# Office hours: what a residual void says about the gas that left it

**Lecturer:** A template has straight blind holes, 30 nm in diameter and 200 µm long, running sideways so that a long gas column can be read. Liquid resist closes the mouth of each hole and traps gas at pressure $p_0$ = 0.1 MPa and temperature 296 K. The gas is nearly pure condensable vapour, with an unknown mole fraction $y$ of non-condensable gas. The resist is then held at absolute pressure $p$ until the meniscus rests, and we read the length $\ell$ of the gas column. These readings were made for this exercise and rounded as data are:

| Resist pressure $p$ (MPa) | Gas column $\ell$ (nm) |
|---|---|
| 0.2 | 196 |
| 0.7 | 156 |
| 1.2 | 131 |
| 1.7 | 113 |

By convention, $\ell$ is the gas volume divided by the cross-section of the hole. Each length has an independent standard uncertainty $\sigma$ = 1 nm, and the errors in $p$ and in the hole length $L$ are set to zero. Find $y$ and the capillary pressure.

**Student:** That looks like Boyle's law. With $V/V_0=\ell/L$, the gas pressure would be $P=p_0L/\ell$.

**Lecturer:** Test it on the first and last readings.

**Student:** It gives 102 MPa and 177 MPa. The gas pressure would rise by 75.0 MPa while the resist pressure rises by 1.50 MPa.

**Lecturer:** Now compare that with the force balance. Let $\gamma$ be the surface tension of the liquid at the meniscus, $\theta$ its contact angle measured through the liquid, and $\Gamma=\gamma\cos\theta$. The wall pulls the liquid inward with force $\pi d\,\Gamma$ over the cross-section $\pi d^2/4$. At rest,

$$P=p+P_c,\qquad P_c=\frac{4\Gamma}{d}.$$

With the same $\Gamma$ in every run, $P$ and $p$ must rise by the same amount. Boyle's law for the whole gas contradicts the readings.

## The gas balance

**Student:** Then some gas has gone. How do I know how much, if I don't know how much vapour condensed?

**Lecturer:** Count the part that stays. Take these premises: the gases are ideal, the temperature is fixed, the non-condensable gas does not dissolve, and the vapour is in equilibrium with its condensate at partial pressure $p_s$. The non-condensable gas starts with partial pressure $yp_0$ in volume $V_0$. It ends with partial pressure $P-p_s$ in volume $V$. Its amount is unchanged, so

$$yp_0V_0=(P-p_s)V,\qquad \frac{V}{V_0}=\frac{yp_0}{P-p_s}.$$

**Student:** What tells me that condensate is there at all?

**Lecturer:** Compress the gas without condensation and its vapour has partial pressure $(1-y)P$. Condensate forms when this would exceed $p_s$, at $P^*=p_s/(1-y)$. There the new formula gives

$$\frac{V}{V_0}=\frac{yp_0}{p_s/(1-y)-p_s}=\frac{(1-y)p_0}{p_s}=\frac{p_0}{P^*},$$

which is Boyle's value. The two branches join without a jump. We must check afterwards that $(1-y)P>p_s$ in every run, and that the gas was unsaturated when sealed.

**Student:** The condensate takes up room too. Shouldn't its volume be subtracted?

**Lecturer:** Not from the gas balance, because $V$ is the volume of the gas. The condensate changes where the resist stops. Let it collect as a layer of pure liquid between gas and resist, with no pressure jump where the two liquids meet and with the walls beside the gas dry. Then $\Gamma$ belongs to the surface of the condensate. We shall work out the layer's length once we know $y$.

## Two readings first

**Student:** So in terms of lengths,

$$\ell=\frac{yp_0L}{p+P_c-p_s}.$$

I have three unknowns: $y$, $P_c$ and $p_s$. Four readings should be enough.

**Lecturer:** Add the same pressure to $P_c$ and to $p_s$. What happens to $\ell$?

**Student:** Nothing. The readings contain the difference and not the two terms.

**Lecturer:** Hence more readings of this kind cannot separate them. Call the difference $\Pi=P_c-p_s$. The product $\ell(p+\Pi)$ is the same in all runs. Equate it for the first and fourth:

$$\Pi=\frac{\ell_4p_4-\ell_1p_1}{\ell_1-\ell_4}.$$

**Student:** That gives 1.84 MPa. Why not stop here?

**Lecturer:** Two readings fix two parameters and leave nothing to test the model with. Four readings leave two degrees of freedom.

## A line with the right weights

**Student:** Then I take reciprocals. With $u=1/\ell$,

$$u=a+bp,\qquad b=\frac{1}{yp_0L},\qquad a=b\,\Pi.$$

I fit a straight line and give every point the same weight.

**Lecturer:** The lengths have equal errors. Do their reciprocals?

**Student:** To first order $\delta u=-\delta\ell/\ell^2$, so the standard uncertainty of $u$ is $\sigma/\ell^2$. The short columns have the larger errors in $u$.

**Lecturer:** So weight each squared residual by $w_i=\ell_i^4$, and hold these weights at their measured values. Define

$$S=\sum_iw_i,\quad \bar p=\frac1S\sum_iw_ip_i,\quad \bar u=\frac1S\sum_iw_iu_i,\quad Q=\sum_iw_i(p_i-\bar p)^2.$$

Setting the derivatives of $\sum_i w_i(u_i-a-bp_i)^2$ with respect to $a$ and $b$ to zero gives

$$b=\frac1Q\sum_iw_i(p_i-\bar p)u_i,\qquad a=\bar u-b\bar p.$$

**Student:** I find $b$ = 2.52 MPa⁻¹ µm⁻¹ and $a$ = 4.61 µm⁻¹. Therefore

$$y=\frac{1}{b\,p_0L},\qquad \Pi=\frac ab.$$

The mole fraction is 1.98 %, and $\Pi$ is 1.83 MPa.

**Lecturer:** Does the line pass the test that two readings could not provide?

**Student:** The weighted sum of squares divided by $\sigma^2$ is 1.3. Its expected value is 2 for Gaussian errors and two degrees of freedom, so the scatter gives no reason to reject the model.

## Separating the capillary pressure

**Student:** I still don't have $P_c$.

**Lecturer:** A datum that contains $p_s$ without $P_c$ will separate the two. A closed cell holding the pure condensable liquid under its own vapour at 296 K reads $p_s$ = 0.15 ± 0.01 MPa. This reading too was made for the exercise.

**Student:** Then $P_c=\Pi+p_s$ is 1.98 MPa, and

$$\Gamma=\frac{d\,(\Pi+p_s)}{4}$$

is 14.8 mN/m.

**Lecturer:** Now check the premises that we postponed.

**Student:** At the lowest resist pressure, $(1-y)P$ would be 2.13 MPa without condensation. This exceeds $p_s$, and the other runs have larger $P$. At sealing, the vapour had 0.0980 MPa, which is below $p_s$. Both conditions hold.

**Lecturer:** And the condensate layer? Take an assumed molar volume $v$ = 100 cm³/mol for the liquid.

**Student:** The vapour that left the gas makes a layer of length

$$\ell_c=\frac{v}{RT}\left[(1-y)p_0L-p_s\ell\right].$$

In the first run the model gives 795 nm. That is longer than the gas column!

**Lecturer:** So the gas column and the length free of resist are different quantities. The resist stops at a distance $\ell+\ell_c$ from the blind end. Our inference uses $\ell$.

## How the errors carry through

**Student:** For the error of $\Pi=a/b$, I add the relative errors of $a$ and $b$ in quadrature.

**Lecturer:** That requires independent $a$ and $b$. But $a=\bar u-b\bar p$ contains $b$. Use $\bar u$ and $b$ instead. Since the variance of $u_i$ is $\sigma^2/w_i$, their covariance is

$$\operatorname{cov}(\bar u,b)=\sum_i\frac{w_i}{S}\,\frac{w_i(p_i-\bar p)}{Q}\,\frac{\sigma^2}{w_i}
=\frac{\sigma^2}{SQ}\sum_iw_i(p_i-\bar p)=0.$$

The last sum vanishes by the definition of $\bar p$. The same rule gives the variances

$$\sigma_{\bar u}^2=\frac{\sigma^2}{S},\qquad \sigma_b^2=\frac{\sigma^2}{Q}.$$

**Student:** Then I write $\Pi=\bar u/b-\bar p$ and differentiate:

$$\delta\Pi=\frac{\delta\bar u}{b}-\frac{\bar u}{b^2}\,\delta b,\qquad
\sigma_\Pi^2=\left(\frac{\sigma_{\bar u}}{b}\right)^2+\left(\frac{\bar u\,\sigma_b}{b^2}\right)^2.$$

The two terms contribute 0.0079 MPa and 0.040 MPa before squaring. Together, $\sigma_\Pi$ = 0.041 MPa. The slope dominates.

**Lecturer:** For $y$, the filling pressure enters as well. Take its independent standard uncertainty as 0.001 MPa.

**Student:** From $y=1/(bp_0L)$,

$$\left(\frac{\sigma_y}{y}\right)^2=\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_{p_0}}{p_0}\right)^2.$$

So $y$ = 1.98 ± 0.04 %.

**Lecturer:** And $\Gamma$? The hole diameter has an independent standard uncertainty of 1 nm.

**Student:** First $\sigma_{P_c}^2=\sigma_\Pi^2+\sigma_{p_s}^2$, then

$$\left(\frac{\sigma_\Gamma}{\Gamma}\right)^2=\left(\frac{\sigma_{P_c}}{P_c}\right)^2+\left(\frac{\sigma_d}{d}\right)^2.$$

This gives $P_c$ = 1.98 ± 0.04 MPa and $\Gamma$ = 14.8 ± 0.6 mN/m. I could improve $\Gamma$ by reading the columns more finely.

**Lecturer:** How far?

**Student:** Even with $P_c$ free of error, the diameter leaves 0.49 mN/m. Its relative error is larger than that of $P_c$. I should measure the diameter better first.

## A prediction that needs the correlation

**Student:** Now I can predict the column at $p$ = 1 MPa. The formula $\ell=b^{-1}/(p+\Pi)$ gives 140 nm. Combining the errors of $b^{-1}$ and $\Pi$ as if they were independent, I get ± 3.2 nm. That is worse than a single reading, although the pressure lies within the measured range.

**Lecturer:** Look at your expression for $\delta\Pi$. An error in $b$ moves both factors. The correlation coefficient of $b^{-1}$ and $\Pi$ is

$$\rho=\frac{\bar u\,\sigma_b/b^2}{\sigma_\Pi},$$

here 0.982. Put the prediction in terms of the independent pair.

**Student:** Then $1/\ell=\bar u+b(p-\bar p)$, and

$$\sigma_\ell=\ell^2\sigma\sqrt{\frac1S+\frac{(p-\bar p)^2}{Q}}.$$

The error is 0.56 nm, smaller than that of one reading. If numerator and denominator rise together, their ratio changes less.

Does the correlation matter over the whole measured pressure range, or only near $p$ = 1 MPa? The figure shows the standard uncertainty of the predicted column length against resist pressure, with and without the correlation, for the same four readings and fixed $\sigma$ = 1 nm. Throughout the range, the prediction is less uncertain than a single reading when the correlation is included, and appears more uncertain than one when it is ignored.

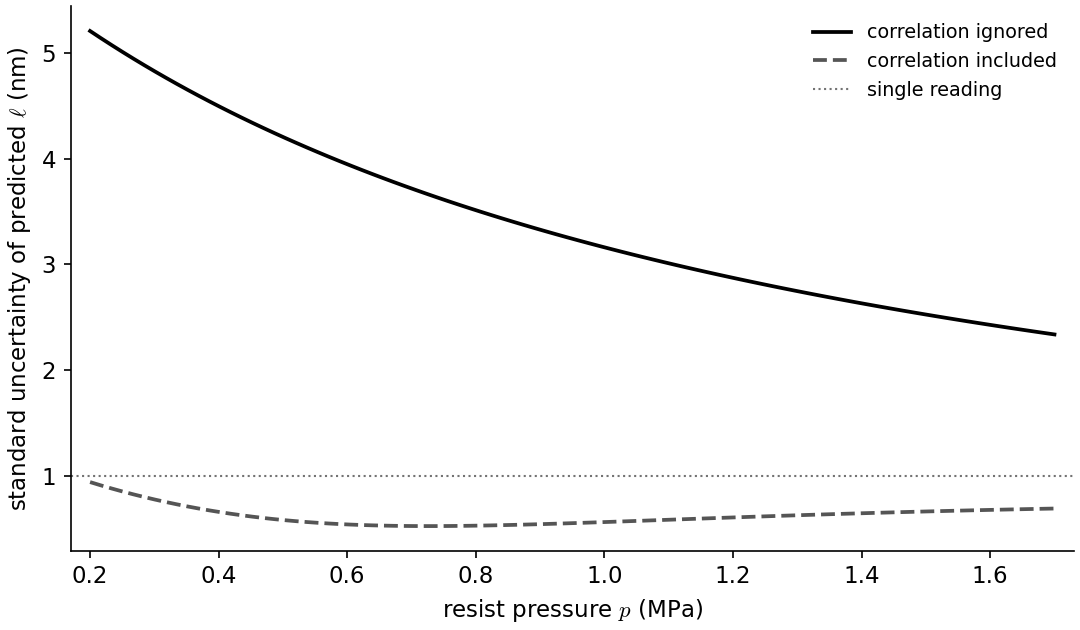

**Lecturer:** So report the correlation with the parameters. From the parameters and their standard uncertainties alone, a reader cannot recover the error of the prediction.

## Two objections from the size of the hole

**Student:** The meniscus is strongly curved. Why may I use a saturation pressure from a cell with a flat surface?

**Lecturer:** Let us calculate the change. Treat the liquid as incompressible. Just behind the meniscus its pressure is $p$, while in the cell it is $p_s$. Equality of chemical potentials between liquid and ideal vapour gives the vapour pressure $p_v$ in the hole:

$$RT\ln\frac{p_v}{p_s}=v(p-p_s).$$

With the assumed molar volume, the largest value of $v(p-p_s)/(RT)$ is 0.063. To first order in this exponent,

$$p_v=p_s+\kappa(p-p_s),\qquad \kappa=\frac{p_sv}{RT}.$$

**Student:** Then the denominator of $\ell$ becomes

$$p+P_c-p_v=(1-\kappa)\left[p+\frac{P_c}{1-\kappa}-p_s\right].$$

It is still linear in $p$, so the fit cannot reveal the change.

**Lecturer:** Correct. Comparing coefficients, both inferred values, $y$ and $P_c$, must be multiplied by $1-\kappa$. In this model $\kappa$ is 0.61 %, below the relative standard uncertainty of either one.

**Student:** My second objection is the length of the hole. Why not use one that is 60 nm deep?

**Lecturer:** Scale the first reading to that depth, with the same gas and the same $P_c$.

**Student:** The column would be 0.059 nm long. That is absurdly thin.

**Lecturer:** It also contradicts the meniscus we assumed. In the limit of zero contact angle, the gas ends in a hemisphere of radius $r=d/2$. The hemisphere alone has volume $2\pi r^3/3$, or a mean length

$$\frac{2\pi r^3/3}{\pi r^2}=\frac{2r}{3}=\frac d3.$$

This is 10 nm. A meniscus spanning the hole cannot enclose less gas. At the first resist pressure, the hole must therefore be at least 10.2 µm long for $P_c=4\Gamma/d$ to apply in this limit.

**Student:** So the gas balance can survive in the short hole, but I can't insert the same $P$.

**Lecturer:** Yes, provided its own premises still hold. Count the molecules as well: the short hole would trap on average 21 non-condensable molecules. For independent molecules drawn from a large reservoir this number is Poisson distributed, with relative spread $1/\sqrt N$, here 22 %. One value of $y$ would not describe every hole.

**Student:** The hemisphere worries me in the long holes too. Suppose I had measured to its tip.

**Lecturer:** Then each length would exceed the mean length by $r-2r/3=d/6$. Put a common excess $\epsilon$ into your two-reading formula.

**Student:** The denominator keeps its value, and the result shifts by

$$\Delta\Pi=\epsilon\,\frac{p_4-p_1}{\ell_1-\ell_4}.$$

For $\epsilon=d/6$ this is 0.090 MPa, more than the $\sigma_\Pi$ of the whole fit. Repeating the readings would not remove it.

**Lecturer:** Hence the convention for $\ell$ belongs with the data. With it, the slope gives the non-condensable fraction, the intercept divided by the slope gives $P_c-p_s$, and the separate vapour reading turns that difference into the capillary pressure.